\section*{Density of states of an ultrathin film from its quasi-static capacitance}

\textbf{Student:} A gate sits under an insulator, and a thin semiconductor film sits on top of it. I measure the capacitance per area $C$ between the gate and the film. Each added electron fills a state, so the density of states must be $C/(q^2t)$, with $q>0$ the elementary charge and $t$ the film thickness.

\textbf{Lecturer:} That counts the electrons correctly and the energy step wrongly. To see where it goes wrong, take these premises.
\begin{itemize}
\item The insulator has a constant capacitance per area $C_i$. The layers are wide enough to be treated as plane, and no electric field leaves the free surface of the film.
\item Source and drain are joined and grounded. The gate voltage $V_G$ changes so slowly that all states in the film stay in equilibrium with them. Capacitance that does not belong to the film has been subtracted from $C$.
\item The electrostatic potential $p$ is the same at every depth of the film, and a change of $p$ shifts all electron states rigidly.
\item Donors and other fixed charges keep their charge during the sweep.
\end{itemize}
Let $n$ be the number of electrons per volume, and let $D(E)$ be the number of states per volume and energy, both spins included. The energy $E$ is counted from a reference level that moves with the film, such as its band edge.

\textbf{Student:} Then what does the gate do to the Fermi level? It is grounded, so it should not move.

\textbf{Lecturer:} It does not move relative to ground, but the states move relative to it. An electron has charge $-q$, so a rise $dp$ lowers every state by $q\,dp$. Call $\mu$ the Fermi level counted from the moving reference. Then
\begin{equation}
d\mu = q\,dp .
\label{eq:mu}
\end{equation}
A positive step of $p$ therefore raises $\mu$ and adds electrons.

\textbf{Student:} And why is $dp$ not equal to $dV_G$?

\textbf{Lecturer:} Because part of the gate step drops across the insulator. Let $Q_G$ be the charge per area on the gate. Work-function differences and fixed charges add constants to the voltage balance, and constants vanish in a differential:
\begin{equation}
dV_G - dp = \frac{dQ_G}{C_i}.
\label{eq:drop}
\end{equation}
The measured capacitance is $C=dQ_G/dV_G$. Dividing \eqref{eq:drop} by $dV_G$ gives
\begin{equation}
\frac{dp}{dV_G} = 1-\frac{C}{C_i}.
\label{eq:scale}
\end{equation}
This is the energy scale. Your formula sets the right-hand side to one.

\subsection*{From charge to density of states}

\textbf{Student:} I still need the charge in the film.

\textbf{Lecturer:} No field leaves the free surface, so by Gauss's law the gate, the insulator and the film are neutral together. Fixed charges do not change. The film charge per area changes by $-qt\,dn$, and the gate must supply the opposite amount:
\begin{equation}
dQ_G = q\,t\,dn .
\label{eq:neutral}
\end{equation}
Define $g=dn/d\mu$, the number of electrons added per volume and per unit rise of $\mu$. With \eqref{eq:mu}, \eqref{eq:scale} and the chain rule,
\begin{equation}
C = q\,t\,\frac{dn}{d\mu}\,\frac{d\mu}{dp}\,\frac{dp}{dV_G}
  = q^2 t\,g\left(1-\frac{C}{C_i}\right).
\label{eq:chain}
\end{equation}

\textbf{Student:} You want to divide by the bracket. What if it is zero?

\textbf{Lecturer:} Then $C=C_i$, while \eqref{eq:chain} with finite $g$ would give $C=0$. Since $C_i>0$, the two contradict each other, and the bracket is not zero. Dividing gives
\begin{equation}
g = \frac{C\,C_i}{q^2\,t\,(C_i-C)} .
\label{eq:g}
\end{equation}
Solving the same equation for $C$ gives
\begin{equation}
C=\frac{C_i\,q^2tg}{C_i+q^2tg}.
\label{eq:series}
\end{equation}
The film acts as a capacitance $q^2tg$ in series with $C_i$. For positive $g$ the reading lies between zero and $C_i$. Your formula follows from \eqref{eq:g} in the limit $C/C_i\to0$.

Dividing \eqref{eq:chain} by the bracket $1-C/C_i$ gave \eqref{eq:g}, and the figure shows what this division does to the density of states at fixed $C_i$ and $t$. Your formula is the straight line, and it meets the curve for $g$ only at small $C/C_i$. At $C/C_i=1/2$ it gives half of $g$, and beyond that the curve climbs ever more steeply away from it.

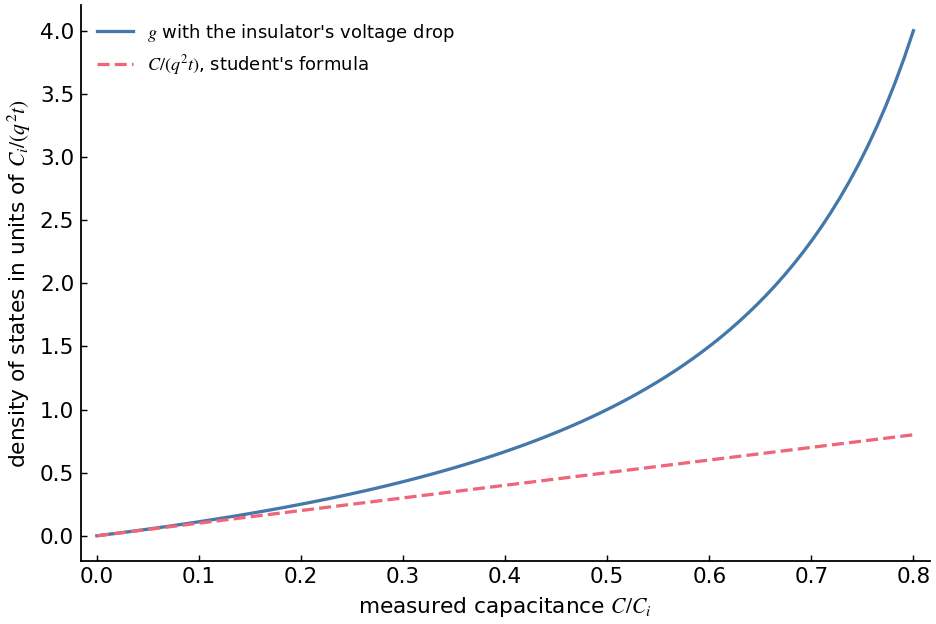

\textbf{Student:} Do the units work? I want states per electronvolt, not per joule.

\textbf{Lecturer:} In SI units \eqref{eq:g} gives $g$ per joule and cubic metre. One electronvolt is $q$ times one volt, so replacing $q^2$ by $q$ in the denominator gives the number per volume and per volt of $p$. That has the same numerical value as the number per volume and per electronvolt.

\textbf{Student:} Where is zero on the energy axis?

\textbf{Lecturer:} Integrate \eqref{eq:scale} from a starting voltage $V_0$ and use \eqref{eq:mu}:
\begin{equation}
\mu(V_G)-\mu(V_0)=q\int_{V_0}^{V_G}\left(1-\frac{C(V)}{C_i}\right)dV .
\label{eq:axis}
\end{equation}
The data fix differences of $\mu$. Adding a constant to $\mu(V_0)$ changes neither \eqref{eq:g} nor \eqref{eq:axis}, so the distance to the band edge needs a separate input.

\subsection*{Is $g$ really the density of states?}

\textbf{Student:} You defined $g$ as $dn/d\mu$. I asked for $D$. Those are different symbols for a reason, I suppose.

\textbf{Lecturer:} They differ by thermal averaging. Let the occupation be the Fermi function $f(\epsilon)=1/(1+e^{\epsilon/k_BT})$, and let $D$ be such that the integrals below converge and may be differentiated under the integral sign. Then
\begin{equation}
n=\int D(E)\,f(E-\mu)\,dE,\qquad
g=\int D(E)\,\bigl[-f'(E-\mu)\bigr]\,dE .
\label{eq:thermal}
\end{equation}
The weight $-f'$ is positive and its integral is $f(-\infty)-f(\infty)=1$. So $g$ is an average of $D$ around $\mu$. As $T\to0$ the weight contracts to the point $E=\mu$, and for a bounded $D$ that is continuous there, $g\to D(\mu)$.

\textbf{Student:} At room temperature I have an average and no limit. Give me a case where I can undo it.

\textbf{Lecturer:} Take an exponential distribution, $D(E)=D_0e^{E/w}$, with $a=k_BT/w$ between zero and one. Put $u=f(E-\mu)$. Then $e^{(E-\mu)/k_BT}=(1-u)/u$, and $-f'\,dE=-du$, with $u$ running from one to zero. Hence
\begin{equation}
\frac{g}{D(\mu)}=\int_0^1\left(\frac{1-u}{u}\right)^{a}du
=\Gamma(1-a)\,\Gamma(1+a)=\frac{\pi a}{\sin \pi a}.
\label{eq:expo}
\end{equation}
The second step is Euler's beta integral with $\Gamma(2)=1$, and the third is the reflection formula of the gamma function. The ratio does not depend on $\mu$. Therefore $\ln g$ and $\ln D$ have the same slope $1/w$, and $w$ can be read from the extracted $g$.

\textbf{Student:} Suppose some of the states sit at the interface and not in the film. Does the formula notice?

\textbf{Lecturer:} It does not separate them. Let $g_s$ be the thermally averaged number of interface states per area and energy, shifted by the same $p$. The charge balance becomes $dQ_G=q(tg+g_s)\,d\mu$. Repeating the step to \eqref{eq:g} shows that its right-hand side equals $g+g_s/t$. The capacitance determines the sum per area, and the division by $t$ assigns that sum to the volume.

\subsection*{How flat is the potential?}

\textbf{Student:} Now the premise I trust least. The gate pulls on one side of the film. Why should $p$ be the same on the other side?

\textbf{Lecturer:} You can bound the difference from the data. Start at a voltage $V_0$ where every depth of the film is neutral and field-free. Sweep upward, and suppose that the added density $\Delta n(x)$ is nowhere negative, where $x$ is the distance from the insulator. Gauss's law between depth $x$ and the free surface gives the magnitude $F$ of the field:
\begin{equation}
\varepsilon_s F(x)=q\int_x^t\Delta n(x')\,dx'\le Q,\qquad
Q=\int_{V_0}^{V_G}C\,dV ,
\label{eq:field}
\end{equation}
with $\varepsilon_s$ the permittivity of the film. The integral over the whole film equals the charge $Q$ supplied to the gate, which gives the inequality. Integrating $F$ over the thickness bounds the potential difference $\delta$ between the two faces:
\begin{equation}
\delta\le\frac{Q\,t}{\varepsilon_s}.
\label{eq:delta}
\end{equation}
If the added electrons are spread evenly, $F(x)=Q(1-x/t)/\varepsilon_s$, and the integral is half of this bound.

\textbf{Student:} So thinner is better, and a small charge is better. What happens if I measure where $C$ is close to $C_i$?

\textbf{Lecturer:} Look at how a relative error travels through \eqref{eq:g}. Taking the logarithm and differentiating,
\begin{equation}
\frac{dg}{g}=\frac{C_i}{C_i-C}\,\frac{dC}{C}-\frac{C}{C_i-C}\,\frac{dC_i}{C_i}.
\label{eq:error}
\end{equation}
Both factors grow without bound as $C$ approaches $C_i$. There the film responds so strongly that the small difference $C_i-C$ carries the information about $g$.

\subsection*{A worked sweep}

\textbf{Student:} Show me with an In$_2$O$_3$ channel of 3 nm on hafnium dioxide.

\textbf{Lecturer:} We treat a model of that stack at 300 K. The hafnium dioxide is 10 nm thick, with an assumed relative permittivity of 18. The film has an assumed relative permittivity of 9. The readings are made up for the exercise, so the results belong to the model. The first reading, at $V_0$, is taken with the film neutral and field-free. The gate then rises in steps of 0.1 V.

With $C_i=\varepsilon_i/t_i$, where $\varepsilon_i$ and $t_i$ are the permittivity and thickness of the insulator, the scale of the density is $C_i/(q^2t)$, which is 3.32 × 10¹⁹ eV$^{-1}$\,cm$^{-3}$. Equation \eqref{eq:g} multiplies it by $(C/C_i)/(1-C/C_i)$. For the energy axis we join neighbouring readings by straight lines. The integral in \eqref{eq:axis} then adds, for each step, the step voltage times one minus the mean of the two values of $C/C_i$.

\begin{center}
\begin{tabular}{cccc}
$V_G-V_0$ (V) & $C/C_i$ & $\mu-\mu(V_0)$ (eV) & $g$ (eV$^{-1}$\,cm$^{-3}$)\\
\hline
0 & 0.02 & 0 & 6.77 × 10¹⁷\\
0.1 & 0.04 & 0.0970 & 1.38 × 10¹⁸\\
0.2 & 0.07 & 0.192 & 2.50 × 10¹⁸\\
0.3 & 0.11 & 0.282 & 4.10 × 10¹⁸\\
0.4 & 0.16 & 0.369 & 6.32 × 10¹⁸
\end{tabular}
\end{center}

\textbf{Student:} And my formula, at the last reading?

\textbf{Lecturer:} It gives 5.31 × 10¹⁸ eV$^{-1}$\,cm$^{-3}$, which is smaller than the table's value by the factor $1-C/C_i$. It also places that reading at 0.4 eV on the energy axis instead of 0.369 eV.

\textbf{Student:} Then check the flatness and the temperature before I believe the table.

\textbf{Lecturer:} By \eqref{eq:drop}, the charge supplied up to the last reading is $Q=C_i[(V_G-V_0)-(p-p_0)]$, where $p_0$ is the potential at $V_0$. The bound \eqref{eq:delta} is then 0.0186 V, less than a tenth of the potential range scanned.

For the temperature, suppose that $D$ is exponential with the slope found between the last two readings. That slope gives $w$ as 200 meV, and \eqref{eq:expo} gives $g/D$ as 1.028. The density of states at the last Fermi level is therefore 6.14 × 10¹⁸ eV$^{-1}$\,cm$^{-3}$. With $C_i$ held fixed, \eqref{eq:error} multiplies a small relative error of this last $C$ by 1.19 on its way into $g$.